# Hydration response of a Yb-doped strontium cerate

## Question

$\mathrm{SrCe}_{0.95}\mathrm{Yb}_{0.05}\mathrm{O}_{3-\delta}$ is in equilibrium with steam at 900 K and $p=$ 0.02. Here $p$ is the partial pressure of water divided by 1 bar. One condition is changed at a time, from this same starting state:

1. steam doubled, to $p=$ 0.04;
2. gas dried, to $p=$ 2 × 10⁻⁶;
3. temperature raised to 1000 K;
4. Yb content doubled, to 0.10 per formula unit;
5. steam doubled as in 1, but now asking for the temperature at which half the proton capacity is filled.

Predict the sign and size of each effect, first by reasoning, then by calculation.

## Model and isotherm

Premises:

- Charges are Sr²⁺, Ce⁴⁺, Yb³⁺; Yb sits on Ce sites. Electrons and holes are left out.
- All oxygen sites are equivalent; defects mix ideally; steam is an ideal gas.
- Assumed hydration data, per mole of water and independent of $T$ and composition: $\Delta H=-$120 kJ/mol, $\Delta S=-$130 J/(mol K). The numbers below therefore belong to the model.

Hydration fills a vacancy and makes two hydroxide defects:

$$\mathrm{H_2O}+V_\mathrm{O}^{\bullet\bullet}+\mathrm{O_O^x}\rightleftharpoons 2\,\mathrm{OH_O^\bullet}$$

Per formula unit, let $v$, $h$, $o$ count vacancies, hydroxide defects (protons) and plain oxide ions. Let $S$ be the Yb content, with $0<S<1$. Then $\delta=v$ and

$$K=\frac{h^2}{v\,o\,p}=e^{\Delta S/R-\Delta H/RT},\qquad 2v+h=S,\qquad v+h+o=3.$$

Eliminate: $v=(S-h)/2$ and $o=(6-S-h)/2$. With $\kappa=Kp$,

$$4h^2=\kappa(S-h)(6-S-h)$$

$$(\kappa-4)h^2-6\kappa h+\kappa S(6-S)=0.$$

For $0<h<S$, the ratio $h^2/(vo)$ rises from 0 without bound, so there is one physical root. The root with the plus sign is negative for $\kappa<4$ and exceeds 3 for $\kappa>4$. Take the minus sign:

$$h=\frac{3\kappa-\sqrt{\kappa(9\kappa-6\kappa S+\kappa S^2+24S-4S^2)}}{\kappa-4}$$

Multiplying top and bottom by the conjugate removes the 0/0 at $\kappa=4$:

$$h=\frac{\kappa S(6-S)}{3\kappa+\sqrt{\kappa^2(3-S)^2+4\kappa S(6-S)}}.$$

Limits:

- dry, $\kappa\to0$: $h\to\tfrac12\sqrt{\kappa S(6-S)}$, hence $h\propto\sqrt p$;
- wet, $\kappa\to\infty$: $h\to S$.

**Starting state.** $K=$ 1.49, $\kappa=$ 0.0299, $h=$ 0.0298. The filled fraction is $h/S=$ 0.597.

## Tool for the reasoning

Take the logarithm of the mass-action law and differentiate at fixed $S$:

$$n\equiv\frac{\partial\ln h}{\partial\ln\kappa}=\left[2+\frac{h}{S-h}+\frac{h}{6-S-h}\right]^{-1}.$$

Both fractions grow with $h$. So $n$ falls from $1/2$ (dry) to 0 (saturated). At the start, $n_0=$ 0.287.

Let $\kappa$ change by a factor $f$, and $h$ from $h_0$ to $h_1$. Integrating $n$ over $\ln\kappa$ gives brackets:

- $f>1$: $\;1<h_1/h_0<f^{\,n_0}$;
- $f<1$: $\;f^{1/2}<h_1/h_0<f^{\,n_0}$.

## Change 1: steam doubled

**Reasoning.** More steam drives hydration, so $h$ rises. Here $f=2$. Vacancies are used up as $h$ rises, so the gain stays below $2^{n_0}=$ 1.22.

**Calculation.** $h=$ 0.0356, so $h_1/h_0=$ 1.19.

## Change 2: gas dried

**Reasoning.** Water leaves, so $h$ falls. From $4h^2=\kappa(S-h)(6-S-h)$, dropping $h$ on the right gives an upper bound:

$$h<\tfrac12\sqrt{\kappa S(6-S)}.$$

Its value is 4.71 × 10⁻⁴. The square-root factor applied to the starting $h$ gives the lower bound $h_0\sqrt f=$ 2.98 × 10⁻⁴. The starting state is partly saturated, so $h$ falls by less than the square-root factor.

**Calculation.** $h=$ 4.69 × 10⁻⁴, so $h_1/h_0=$ 0.0157.

## Change 3: temperature raised

**Reasoning.** Hydration is exothermic in the model, so heating lowers $K$ and $h$:

$$\ln f=-\frac{\Delta H}{R}\left(\frac1{T_1}-\frac1{T_0}\right),\qquad f=\text{ 0.201}.$$

The bracket puts $h_1/h_0$ between 0.449 and 0.631. The proton content falls by a smaller factor than $K$.

**Calculation.** $h=$ 0.0171, so $h_1/h_0=$ 0.574.

## Change 4: Yb content doubled

**Reasoning.** $K$ and $p$ are fixed. Test two trial answers:

- $h$ unchanged: the product $vo=(S-h)(6-S-h)/4$ has grown, so $h^2/(vo)$ is too small. Hence $h$ must rise.
- $h$ doubled: $h^2$ is four times as large, $v$ twice as large and $o$ smaller. So $h^2/(vo)$ is too large. Hence $h$ must less than double.

Protons increase, but the filled fraction $h/S$ decreases. For a size estimate, differentiate at fixed $\kappa$:

$$m\equiv\frac{\partial\ln h}{\partial\ln S}=n\left[\frac{S}{S-h}-\frac{S}{6-S-h}\right].$$

At the start $m_0=$ 0.709, which gives the tangent estimate $2^{m_0}=$ 1.63.

**Calculation.** $h=$ 0.0478, so $h_1/h_0=$ 1.60. The filled fraction goes from 0.597 to 0.478.

## Change 5: half-filling temperature under doubled steam

**Reasoning.** Put $h=S/2$ into the mass-action law:

$$\kappa_{1/2}=\frac{4S}{3(4-S)}.$$

This value depends on $S$ alone. More steam must be offset by a smaller $K$, which means a higher temperature. Solving $Kp=\kappa_{1/2}$ for $T$:

$$T_{1/2}=\frac{\Delta H}{\Delta S+R\ln(p/\kappa_{1/2})}.$$

So the dehydration temperature is set by $\Delta H$, $\Delta S$, $p$ and $S$ together. Let $T_a$ and $T_b$ be its values before and after doubling:

$$\frac1{T_b}=\frac1{T_a}-\frac{R\ln2}{|\Delta H|}.$$

Since $1/(1-x)>1+x$ for $0<x<1$, the rise exceeds $RT_a^2\ln2/|\Delta H|=$ 41.8 K.

**Calculation.** $T_{1/2}$ moves from 933 K to 977 K, a rise of 43.8 K.

The filling curve $h/S$ against $T$ moves to higher temperature when steam is doubled from $p=$ 0.02 to 0.04 at fixed $S=$ 0.05, and its crossing of the half-filled line moves from $T_a$ to $T_b$. Doubling the Yb content to $S=$ 0.10 at fixed $p=$ 0.02 instead lowers the filled fraction, so half filling is reached at a lower temperature.

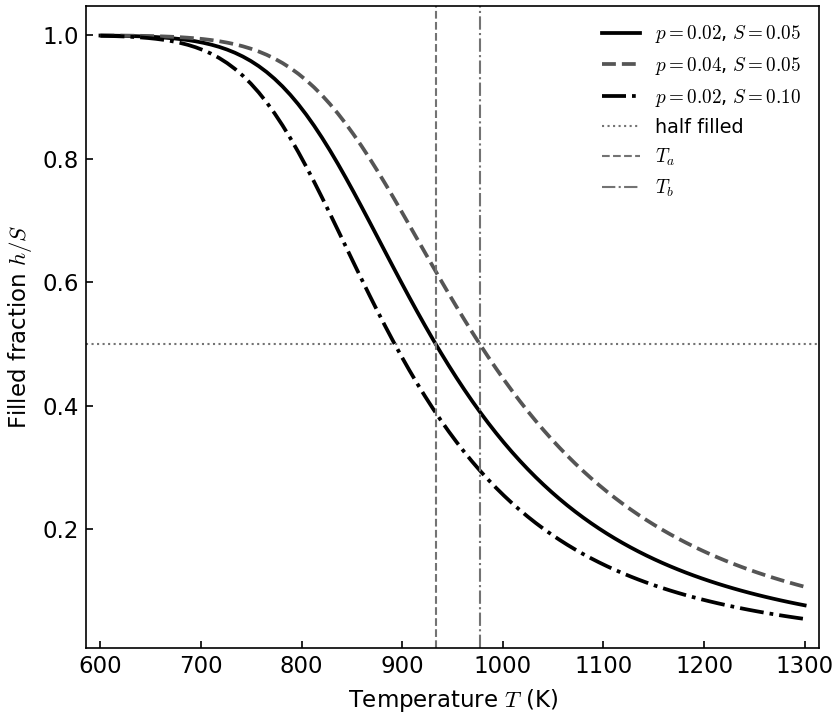

## Answers

| Change | Sign | Calculated effect |
|---|---|---|
| 1. Steam doubled | $h$ up | $h$ times 1.19 |
| 2. Gas dried | $h$ down | $h$ times 0.0157 |
| 3. Temperature raised | $h$ down | $h$ times 0.574 |
| 4. Yb doubled | $h$ up, $h/S$ down | $h$ times 1.60 |
| 5. Steam doubled | $T_{1/2}$ up | plus 43.8 K |